Lecturer: A copper via of diameter 200 ± 4 nm sits in a wide matrix. A long debond runs down its side wall from the mouth. Sample H is stress-free at 300 K and is heated by 350 K. Sample C is stress-free at 650 K and is cooled by 350 K. These values were made for the exercise, with independent standard errors:

Energy release rate, cooled: G_c = 0.236 ± 0.004 J/m²
Energy release rate, heated: G_h = 0.158 ± 0.003 J/m²
Rise of the via top in H per 1000 nm of new debond: 6.56 ± 0.06 nm

Find Poisson's ratio ν, the mismatch strain e on heating, and Young's modulus E.

Student: What may I assume?

Lecturer: Linear elasticity, an infinite matrix, and the same temperature-independent isotropic E and ν in via and matrix. Expansion coefficients are constant, so the mismatch is +e in H and −e in C, with e > 0. The debond surrounds the via, and its front is far from both via ends. The faces separate in C and touch without friction in H. Tension is positive, and strains are measured from the freely expanded matrix.

Student: In H the via presses against the wall. If the faces are pushed together, what can drive the debond?

Lecturer: Compare a bonded slice far ahead of the front with a debonded slice far behind it. Ahead, the axial strain is zero. Let p be the wall pressure, so σ_r = σ_θ = −p in the via. Then

axial: (σ_z + 2νp)/E + e = 0
hoop, via = matrix: [−(1−ν)p − νσ_z]/E + e = (1+ν)p/E

These give p = Ee/[2(1−ν)] and σ_z = −2p. Behind the front, the wall carries no shear and the via top is free, so σ_z = 0. With contact pressure q, the hoop condition becomes

−(1−ν)q/E + e = (1+ν)q/E, so q = Ee/2.

The pressure remains, but the axial stress has gone. Its release can supply energy.

Student: The pressure changed as well. You have to count the matrix energy.

Lecturer: We do. In the matrix σ_r = −σ_θ = −pa²/r², where a is the via radius, and σ_z = 0. Integrating its energy density from r = a to infinity gives πa²(1+ν)p²/E per unit length. The via holds πa²(3−5ν)p²/E. The sum is

U_bonded = 4πa²(1−ν)p²/E = πa²Ee²/(1−ν).

Behind the front in H, the via holds πa²(1−ν)q²/E and the matrix πa²(1+ν)q²/E. The sum is

U_contact = 2πa²q²/E = πa²Ee²/2.

Student: And in C?

Lecturer: Reversing the sign of e leaves U_bonded unchanged. Behind the front the via shrinks away from the wall, leaving a gap ae, and both solids are unstressed. The stored energy there is zero.

When the front advances by dℓ, a length dℓ of bonded slice is replaced by debonded slice, while the fields around the front and the mouth keep their form. No external load does work. Dividing the energy lost by the new area 2πa dℓ gives

G_c = aEe²/[2(1−ν)]
G_h = aEe²(1+ν)/[4(1−ν)]

Student: Then G_h/G_c = (1+ν)/2, and I have ν. The two energies should give me E and e as well.

Lecturer: Try multiplying E by 4 and halving e.

Student: Ee² stays the same, and so do both energies. So I need the rise of the via top. Is it simply e times the new debond length?

Lecturer: Not under contact. The pressure q squeezes the via sideways and lengthens it. Its axial strain is e + 2νq/E = (1+ν)e, whereas the bonded slice had none. With t the rise per unit debond length, t = (1+ν)e. Now invert.

Student:
ν = 2G_h/G_c − 1
e = t/(1+ν) = tG_c/(2G_h)

Also G_c − G_h = aEe²/4, so

E = 4(G_c − G_h)/(ae²) = 16(G_c − G_h)G_h²/(at²G_c²).

With a equal to half the diameter, I get ν = 0.339, e = 0.00490 and E = 130 GPa. But E contains a difference of two energies. Its relative error is 6.4%, and e is squared on top of that. Combining those as independent errors, with the diameter, gives 8.6% for E.

Lecturer: Are the errors of G_c − G_h and e independent?

Student: No. Both contain G_c and G_h.

Lecturer: So go back to the measured quantities. To first order, write δx/x for the relative change of each x:

δν = (1+ν)(δG_h/G_h − δG_c/G_c)
δe/e = δt/t + δG_c/G_c − δG_h/G_h
δE/E = k_c δG_c/G_c + k_h δG_h/G_h − 2δt/t − δa/a

Differentiating ln E gives k_c = G_c/(G_c − G_h) − 2 and k_h = 2 − G_h/(G_c − G_h). Substituting G_h = G_c(1+ν)/2 turns these into

k_c = 2ν/(1−ν), k_h = (1−3ν)/(1−ν).

Student: k_h vanishes at ν = 1/3! An error in G_h then has no first-order effect on E?

Lecturer: Yes. A larger G_h reduces the difference G_c − G_h, but it also raises the inferred ν and lowers the inferred e. At ν = 1/3 the two effects on E cancel. Here k_c = 1.03 and k_h = −0.026.

Student: I don't trust a derivative alone. Let me repeat the whole inversion with G_h shifted by one standard error. Up gives 129.8 GPa, down gives 129.9 GPa, and the original was 130.0 GPa. Why are both lower?

Lecturer: At fixed G_c, t and a, E is proportional to (G_c − G_h)G_h². For 0 < G_h < G_c this has its maximum at G_h = 2G_c/3, which is ν = 1/3. Your G_h lies above 2G_c/3 by less than one standard error. The upward shift moves it further from the maximum, while the downward shift crosses the maximum and ends at a lower E on the other side.

Your repeated inversion, with G_h shifted down and up by one standard error, gives the outer two points on this curve of E against G_h; the middle point is the original. Held fixed are G_c = 0.236 J/m², t = 0.00656 and a = 100 nm. The outer points lie on opposite sides of the maximum, and both are lower than the middle one.

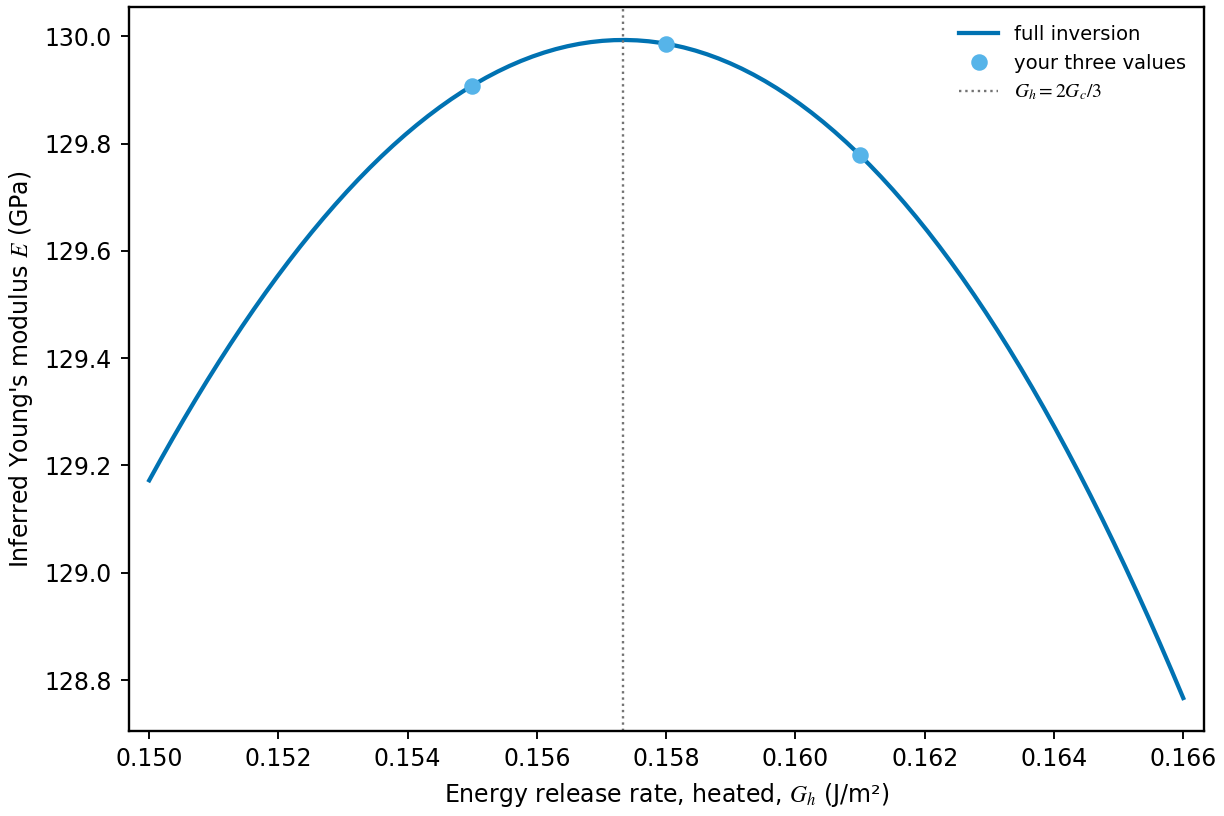

Now add the independent contributions in quadrature, with s for a standard error:

s_ν = (1+ν)√[(s_c/G_c)² + (s_h/G_h)²]
s_e/e = √[(s_t/t)² + (s_c/G_c)² + (s_h/G_h)²]
s_E/E = √[(k_c s_c/G_c)² + (k_h s_h/G_h)² + (2s_t/t)² + (s_a/a)²]

Student: The results are

ν = 0.339 ± 0.034
e = 0.00490 ± 1.3 × 10⁻⁴
E = 130 ± 4.2 GPa

The relative error of E is 3.2%, less than half my first estimate. But suppose both energies share a calibration error. Then they aren't independent.

Lecturer: Multiply both by the same factor g. The ratio G_h/G_c is unchanged, so ν and e are unchanged, while E is multiplied by g. The coefficients agree, since k_c + k_h = 1. A shared relative error therefore passes to E at full size.

Student: Can I get the matrix expansion coefficient too?

Lecturer: Yes, with one more input. For copper take the compiled value 16.5 ppm/K (Kaye and Laby Online, 293 K), held constant over the temperature range and treated as free of error. Since e = (α_Cu − α_m)ΔT,

α_m = α_Cu − e/ΔT = 2.50 ± 0.38 ppm/K.

Student: That is a relative error of 15%, although e is known to 2.7%.

Lecturer: The subtraction leaves the absolute error s_e/ΔT intact and makes the value smaller. Here no second factor compensates, as it did for E. The inferred E, ν and α_m belong to this model with equal elastic constants.